Dear Clara,

The depth at which you split a hydrogen-implanted wafer depends on how far the protons travel, and one simple stopping law gives both that distance and the time it takes. If the energy loss per unit path is proportional to speed, the speed falls linearly with path and exponentially with time. The total path is then finite, 2√E₀/K, although the model proton never quite comes to rest. The six problems below build this up and end with your 50 keV implant.

My conventions are these. The path length x is measured along the track from the point of entry, E is the kinetic energy, m the mass and v > 0 the speed of the ion. The motion is non-relativistic, so E = mv²/2. The stopping power S = −dE/dx is positive. Energy loss is treated as continuous, and the law is

dE/dx = −K√E,   (1)

with one constant K > 0 for all energies from the initial value E₀ down to zero. K has the dimension √energy/length. Since √E = v√(m/2), law (1) is the same statement as S ∝ v.

PROBLEM 1. Speed against path

Show that under (1) the speed falls linearly with x, and find the slope.

Solution. Differentiating E = mv²/2 along the path gives dE/dx = mv dv/dx. The right-hand side of (1) is −K√(m/2) v. Equating the two and dividing by mv, which is allowed while the ion moves, gives

dv/dx = −K/√(2m).

The right-hand side contains neither v nor x. It is convenient to define

τ = √(2m)/K.   (2)

The dimension of τ is √mass · length/√energy, which is length divided by speed, hence a time. With v = v₀ = √(2E₀/m) at x = 0, integration gives

v(x) = v₀ − x/τ.   (3)

Every equal step of path removes the same amount of speed.

PROBLEM 2. Total path and energy profile

Find the path length R at which the speed reaches zero. Express the energy and the stopping power as functions of x/R, and compare R with the estimate E₀/S₀, where S₀ = K√E₀ is the stopping power at entry.

Solution. Setting v = 0 in (3) gives R = v₀τ. Inserting v₀ and τ,

R = √(2E₀/m) · √(2m)/K = 2√E₀/K.   (4)

The mass cancels: at given K and E₀ it has no influence on the path.

Equation (3) now reads v = v₀(1 − x/R). Squaring it gives the energy, and S = K√E gives the stopping power:

E(x) = E₀(1 − x/R)²,   S(x) = S₀(1 − x/R).   (5)

The stopping power falls along a straight line from S₀ to zero, so its average over the path is S₀/2. The ion must lose E₀ in total, hence R = E₀/(S₀/2) = 2E₀/S₀. This agrees with (4) and is twice the estimate E₀/S₀, which would hold if the entry value of S lasted to the end.

The profile also tells you where the energy goes. Half of E₀ has been lost when (1 − x/R)² = 1/2, that is at x = R(1 − 1/√2). This is the first 29.3 percent of the path; the second half of the energy is spread over all the rest.

PROBLEM 3. Speed, position and energy against time

Find v, x and E as functions of the time t since entry.

Solution. Along the track dv/dt = v dv/dx. With the constant slope −1/τ from Problem 1,

dv/dt = −v/τ,   so   v(t) = v₀ exp(−t/τ).   (6)

This is motion under a drag force proportional to speed. Integrating v from 0 to t and using R = v₀τ gives

x(t) = R[1 − exp(−t/τ)],   E(t) = E₀ exp(−2t/τ).   (7)

Eliminating the exponential between v(t) and x(t) returns v = v₀(1 − x/R), as it must. The energy decays with time constant τ/2, half that of the speed, because it is quadratic in the speed.

Equation (2) contains no E₀. Raising the implant energy therefore lengthens the path but leaves the time constant unchanged: a faster ion covers its longer path at a proportionally higher speed.

PROBLEM 4. What “slowing-down time” means

By (7) the ion approaches x = R but does not reach it at any finite t. Define a useful slowing-down time, and find how much path remains when it has elapsed.

Solution. Choose a cut-off energy E_c < E₀ and ask when E(t) = E_c. From (7),

t_c = (τ/2) ln(E₀/E_c).   (8)

The path still to come is that of an ion starting with energy E_c, so (4) gives

ℓ_c = 2√E_c/K = R√(E_c/E₀).   (9)

As E_c → 0, ℓ_c vanishes while t_c grows without limit. Lowering the cut-off by a factor of 4 halves the remaining path and adds τ ln 2 to the time. A range can thus be quoted without a cut-off, but a slowing-down time under law (1) cannot.

PROBLEM 5. A second, constant loss

Add an energy-independent loss N > 0 per unit path, as a simple stand-in for collisions with nuclei:

dE/dx = −K√E − N.

The track stays straight. Find the stopping time T′ and the path R′, and say what “electronic loss dominates” has to mean for (4) to hold.

Solution. Since dE/dx = m dv/dt, the retarding force is K√E + N. The first term divided by m is v/τ, as before. With the speed u = Nτ/m, the equation of motion is

dv/dt = −(v + u)/τ,   so   v(t) = (v₀ + u) exp(−t/τ) − u.

The speed now reaches zero at a finite time, when exp(t/τ) = 1 + v₀/u. The ratio v₀/u = mv₀/(Nτ) is simply ρ = S₀/N, because mv₀/τ = K√E₀ = S₀. Therefore

T′ = τ ln(1 + ρ).   (10)

For the path, integrate v(t) from 0 to T′. The exponential part contributes τ(v₀ + u)[1 − exp(−T′/τ)] = τv₀ = R, and the constant part contributes −uT′. Since uτ = R/ρ,

R′ = R[1 − ln(1 + ρ)/ρ].   (11)

Both limits come out properly. For ρ → 0, the expansion ln(1 + ρ) = ρ − ρ²/2 + … gives R′ → Rρ/2 = E₀/N, the path under constant loss alone. For ρ → ∞, R′ → R, while T′ grows without limit.

So “dominates” means that ln(1 + ρ)/ρ, the fractional shortening of the path, is small compared with 1. It does not mean that K√E exceeds N everywhere on the track. Near the end K√E falls below N, and this last stretch is what makes the stopping time finite.

PROBLEM 6. Your implant: 50 keV hydrogen for layer splitting

Protons enter a model crystal standing in for silicon at 50 keV each, tilted by 7 degrees from the surface normal. Find the depth at which they stop, the time scale, the effect of a small constant loss, and the energy needed to stop them at a depth of 500 nm.

Solution. The model needs a value of K. I assume a stopping power of 70 eV/nm at a reference energy of 10 keV, and I assume that law (1) holds from 50 keV down to rest. K is taken to be independent of direction, so channelling is absent, and the tracks are straight. The results below are therefore the model's, not measured properties of silicon.

The constant follows from K = S/√E at the reference energy:

K = 0.700 √eV/nm.

At entry the stopping power is S₀ = 157 eV/nm. Equation (4) then gives the total path

R = 2√E₀/K = 639 nm.

The depth is the path times the cosine of the tilt, 634 nm. If the wafer splits where the protons stop, this is the thickness of the transferred layer in the model.

With the proton mass, the entry speed is v₀ = 3.09 nm/fs, and (2) gives τ = 206 fs. Equations (7) then describe the slowing-down:

after τ: path 404 nm, energy 6.77 keV
after 2τ: path 552 nm, energy 0.916 keV
after 3τ: path 607 nm, energy 0.124 keV

For a cut-off of 50 eV, (8) gives t_c = 713 fs, and by (9) there are 20.2 nm of path still to come.

Now add an assumed constant loss N = 1 eV/nm. The ratio is ρ = S₀/N = 157. By (11) the path shortens by 3.2 percent to R′ = 618 nm, and the depth becomes 614 nm. By (10) the proton comes to rest after T′ = 1040 fs.

For the chosen depth d, I return to N = 0. Solving d = R cos θ for the energy, with θ the tilt, gives

E₀ = [Kd/(2 cos θ)]² = 31.1 keV for d = 500 nm.

The required energy grows as the square of the depth. For small corrections around your present setting, differentiate (4):

dR/dE₀ = 1/(K√E₀) = 1/S₀.

An extra bit of energy dE₀ adds a piece of track of length dE₀/S₀ at the front, after which the proton repeats the old trajectory. At 50 keV and your tilt, each additional keV moves the stopping depth by 6.34 nm, to first order in the energy change.

How far below your present 50 keV can you trust this first-order correction? The figure compares it with the full stopping depth R cos θ, for K = 0.700 √eV/nm, a tilt of 7 degrees and N = 0. The straight line touches the curve at 50 keV and lies above it at lower energies: at the 31.1 keV that stop the protons at 500 nm it gives 514 nm, and towards zero energy it fails altogether.

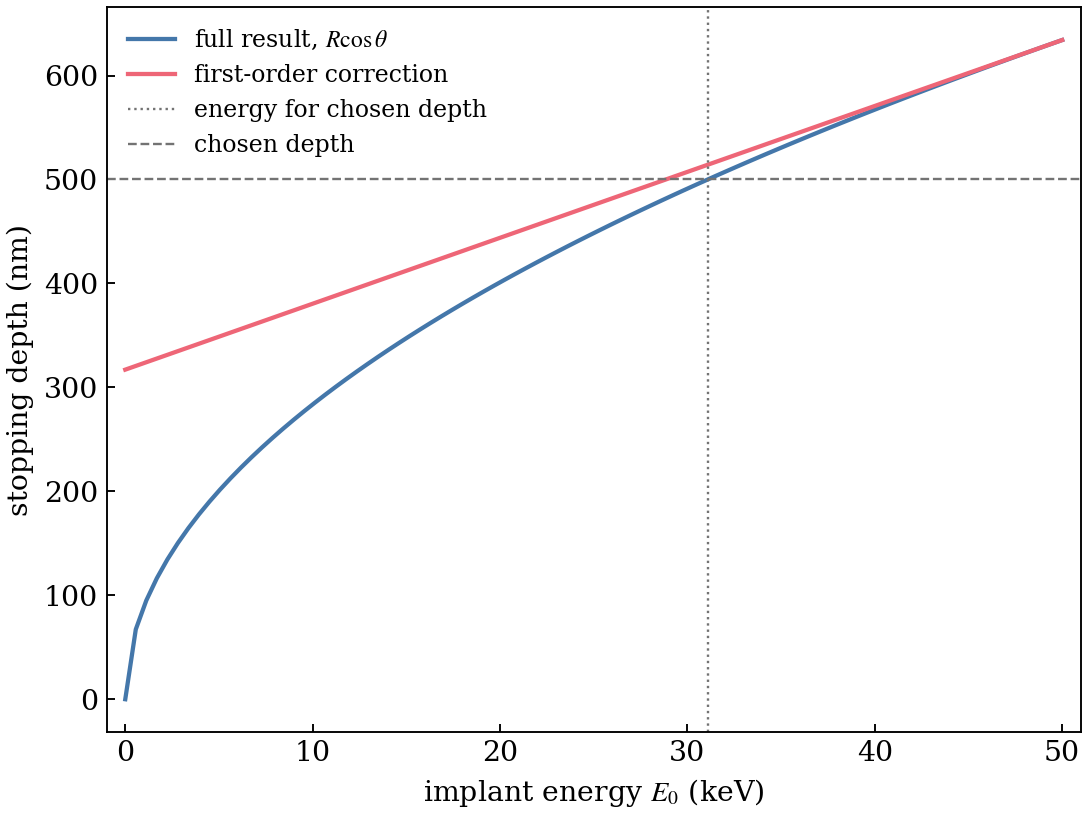

Yours,
Martin